Loss and effective capacitance caused by a finite gate resistor

An off-state FET switch has a capacitive path from drain to gate. A finite gate resistor makes part of the current in this path dissipative. The derivation below gives the resulting drain conductance and capacitance, and from them the loss of a shunt switch and a rule for the resistor.

1. Circuit, conventions and premises

The source is grounded. The gate has a capacitance Cg to the source and an equal capacitance Cg to the drain. A resistor Rg connects the gate to the bias supply. The premises are:

• The supply has zero impedance at the signal frequency, so its end of Rg is RF ground.
• The transistor stays off during the whole RF cycle, and both capacitances are constant. The circuit is then linear.
• The gate passes no leakage current, and the capacitors and wiring have no resistance or inductance.
• The admittance sought is that of the gate path. A direct drain-source path lies in parallel with it, so its admittance would simply be added.

Voltages and currents are phasors with time factor exp(jωt), where ω = 2πf and f is the frequency. Their magnitudes are peak values, so the mean power entering a terminal with voltage V and current I is ½ Re(V I*). The drain voltage is Vd, the gate voltage is Vg, and Id is the current flowing into the drain. The drain admittance is

Y = Id/Vd = G + jωC,

which defines the parallel conductance G and the parallel capacitance C. One dimensionless quantity will carry the frequency dependence:

x = ωCgRg.

2. The gate voltage

The current arriving at the gate from the drain leaves through the gate-source capacitance and the resistor. Kirchhoff's current law at the gate reads

jωCg(Vd − Vg) = jωCgVg + Vg/Rg.

Multiply by Rg and insert x:

jx(Vd − Vg) = jxVg + Vg.

Collecting the terms in Vg gives jxVd = (1 + 2jx)Vg, so

Vg/Vd = jx/(1 + 2jx).   (1)

The squared magnitude is

|Vg|²/|Vd|² = x²/(1 + 4x²).   (2)

For x → 0 the resistor holds the gate at RF ground. For x → ∞ the ratio in (1) tends to 1/2, because the two equal capacitances then divide the drain voltage.

3. The drain admittance

The drain current of the gate path flows through the gate-drain capacitance:

Id = jωCg(Vd − Vg).

From (1),

Vd − Vg = Vd[1 − jx/(1 + 2jx)] = Vd(1 + jx)/(1 + 2jx).

Since ωCg = x/Rg, the admittance is

Y = (1/Rg) jx(1 + jx)/(1 + 2jx).   (3)

To separate the real and imaginary parts, multiply numerator and denominator by 1 − 2jx. The denominator becomes 1 + 4x². The numerator becomes

(jx − x²)(1 − 2jx) = jx + 2x² − x² + 2jx³ = x² + jx(1 + 2x²).

Therefore

Y = (1/Rg)[x² + jx(1 + 2x²)]/(1 + 4x²).

The real part is the conductance:

G = (1/Rg) x²/(1 + 4x²).   (4)

The imaginary part equals ωC. Dividing it by ω and using x/(ωRg) = Cg gives

C = Cg(1 + 2x²)/(1 + 4x²).   (5)

Equations (4) and (5) are the result for the gate path.

4. Check by power balance

The resistor is the one dissipative element in the circuit. Its mean power is |Vg|²/(2Rg), which by (2) equals

P = (|Vd|²/2)(1/Rg) x²/(1 + 4x²).

The mean power entering the drain is ½ Re(VdId*) = ½G|Vd|². Equating the two powers reproduces (4). The drain conductance is thus the resistor's conductance 1/Rg, reduced by the squared voltage ratio between gate and drain.

5. Frequency dependence and equivalent circuit

Rewriting the two fractions shows how they vary:

x²/(1 + 4x²) = 1/4 − 1/[4(1 + 4x²)],

(1 + 2x²)/(1 + 4x²) = 1/2 + 1/[2(1 + 4x²)].

At fixed Rg and Cg, the conductance rises steadily with frequency and the capacitance falls steadily. The limits are:

• Low frequency, x → 0: G approaches ω²Cg²Rg in leading order, and C tends to Cg. The gate is grounded, so the drain sees the gate-drain capacitance.
• High frequency, x → ∞: G tends to 1/(4Rg), and C tends to Cg/2. Half the drain voltage lies across Rg, and the drain sees two equal capacitances in series.

The transition is centred on x = 1/2. There G = 1/(8Rg), half its high-frequency limit, and C = 3Cg/4, midway between its two limits.

The same admittance belongs to another two-terminal network: a capacitance Cg/2 in parallel with a series branch made of a resistance 4Rg and another capacitance Cg/2. The series branch has the admittance

jω(Cg/2)/(1 + jω · 4Rg · Cg/2) = (1/Rg)(jx/2)/(1 + 2jx).

Adding the parallel susceptance jωCg/2 = (1/Rg)(jx/2) gives

(1/Rg)(jx/2)(2 + 2jx)/(1 + 2jx) = (1/Rg) jx(1 + jx)/(1 + 2jx),

which is (3). At high frequency the capacitor in the series branch acts as a short circuit, leaving the resistance 4Rg across the switch.

6. Which resistor gives the most loss?

A designer often has a fixed frequency and a fixed device, with Rg left to choose. Replacing 1/Rg in (4) by ωCg/x gives

G = ωCg x/(1 + 4x²) = ωCg/(1/x + 4x).

The denominator can be written as

1/x + 4x = (1/√x − 2√x)² + 4.

Its least value is 4, reached when 1/√x = 2√x, or x = 1/2. The largest conductance at a given frequency and its resistor are therefore

Gmax = ωCg/4 at Rg = 1/(2ωCg).   (6)

The conductance falls on both sides of this resistor value. The two sides differ in capacitance: by (5), a smaller resistor brings C towards Cg, whereas a larger one brings it towards Cg/2. Moving to larger Rg from the maximum therefore lowers both the conductance and the capacitance.

The rewritten form of (4) in section 5 also gives the bound G < 1/(4Rg) at every finite frequency. If a circuit tolerates a gate-path conductance Gtol, choosing Rg ≥ 1/(4Gtol) meets the limit without knowledge of Cg or of the frequency, within the premises of section 1.

A larger resistor also slows the gate. Let vg and vb be the instantaneous gate and supply voltages, with the drain voltage held constant. The current law at the gate is then

2Cg dvg/dt + (vg − vb)/Rg = 0.

After a step of vb within the off range, where the capacitances are constant by premise, vg approaches its new value exponentially with the time constant

τ = 2RgCg.   (7)

Since 2x = ωτ, the transition of G and C is centred on ωτ = 1. The same time constant sets the bias response and the frequency at which the transition is centred.

7. Loss of a shunt switch in a matched line

Let the drain be connected to a line node, with the source at ground. A generator with open-circuit voltage Vs and internal resistance Z0 feeds the node, and a load Z0 is connected to it. The current law at the node is

(Vs − Vd)/Z0 = Vd/Z0 + YVd,

so Vd = Vs/(2 + YZ0). Define g = GZ0, b = ωCZ0 and

D = |2 + YZ0|² = (2 + g)² + b².

The available generator power is |Vs|²/(8Z0). The load receives |Vd|²/(2Z0), and the switch dissipates G|Vd|²/2. As shares of the available power these are

load share = 4/D,   dissipated share = 4g/D.   (8)

The generator sees the admittance Y + 1/Z0. Its reflection coefficient is

(1/Z0 − Y − 1/Z0)/(1/Z0 + Y + 1/Z0) = −YZ0/(2 + YZ0),

and the reflected share is (g² + b²)/D. The three shares add up to 1, because 4 + 4g + g² + b² = D. The insertion loss in decibels is

IL = 10 log10(D/4).   (9)

It contains both dissipation in the gate resistor and reflection by the gate-path admittance.

8. Numerical illustration: a GaN HEMT switch

Consider a model GaN HEMT switch at f = 100 MHz with Rg = 2000 Ω. The assumed capacitance is Cg = 0.5 pF on each side of the gate, and the assumed line resistance is Z0 = 50 Ω. The device is represented by the gate path alone, so the results belong to this model.

The dimensionless frequency is

x = 2πfCgRg = 0.628.

Equation (4) gives the conductance

G = 7.65 × 10⁻⁵ S,

equivalent to a parallel resistance 1/G = 1.31 × 10⁴ Ω. Equation (5) gives

C = 0.347 pF.

According to (6), the conductance at this frequency would be largest for a resistor of 1590 Ω. The chosen resistor lies above this value, and its conductance is 97.4 % of the maximum. Increasing the resistor therefore reduces the loss.

To quantify the change, take an assumed replacement resistor of 20000 Ω and keep all other inputs. Equations (4), (5), (7), (8) and (9) give:

Quantity | Original resistor | Replacement
Rg | 2000 Ω | 20000 Ω
x | 0.628 | 6.28
G | 7.65 × 10⁻⁵ S | 1.24 × 10⁻⁵ S
C | 0.347 pF | 0.252 pF
Dissipated share | 0.381 % | 0.0621 %
Insertion loss | 0.0167 dB | 0.00276 dB
Time constant τ | 2 ns | 20 ns

With the original resistor, the reflected share is 0.00332 %, smaller than the dissipated share. The replacement lowers the gate-path conductance by a factor of 6.16, while the bias time constant grows by a factor of 10. In this model, increasing the gate resistor above 1590 Ω lowers the gate-path conductance at the cost of a slower bias response.

The gate-path conductance G is plotted against Rg for f = 100 MHz and Cg = 0.5 pF, with vertical lines at the original and replacement resistors. The original resistor lies just beyond the broad maximum, and the replacement lies far down the falling side.

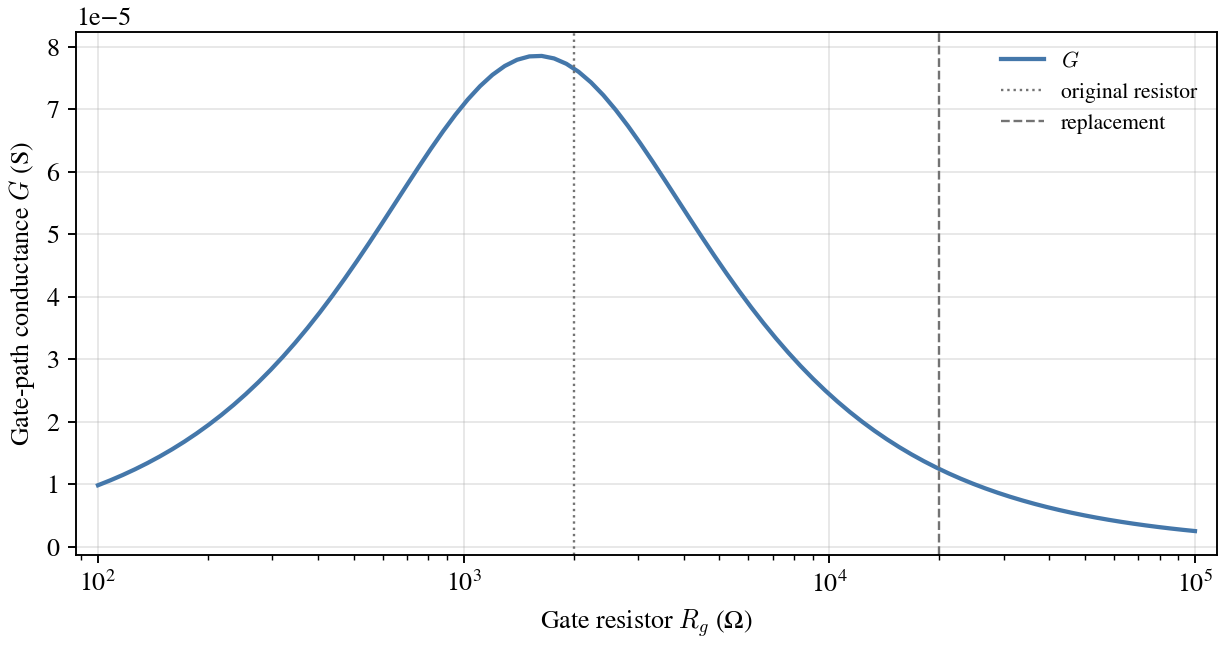

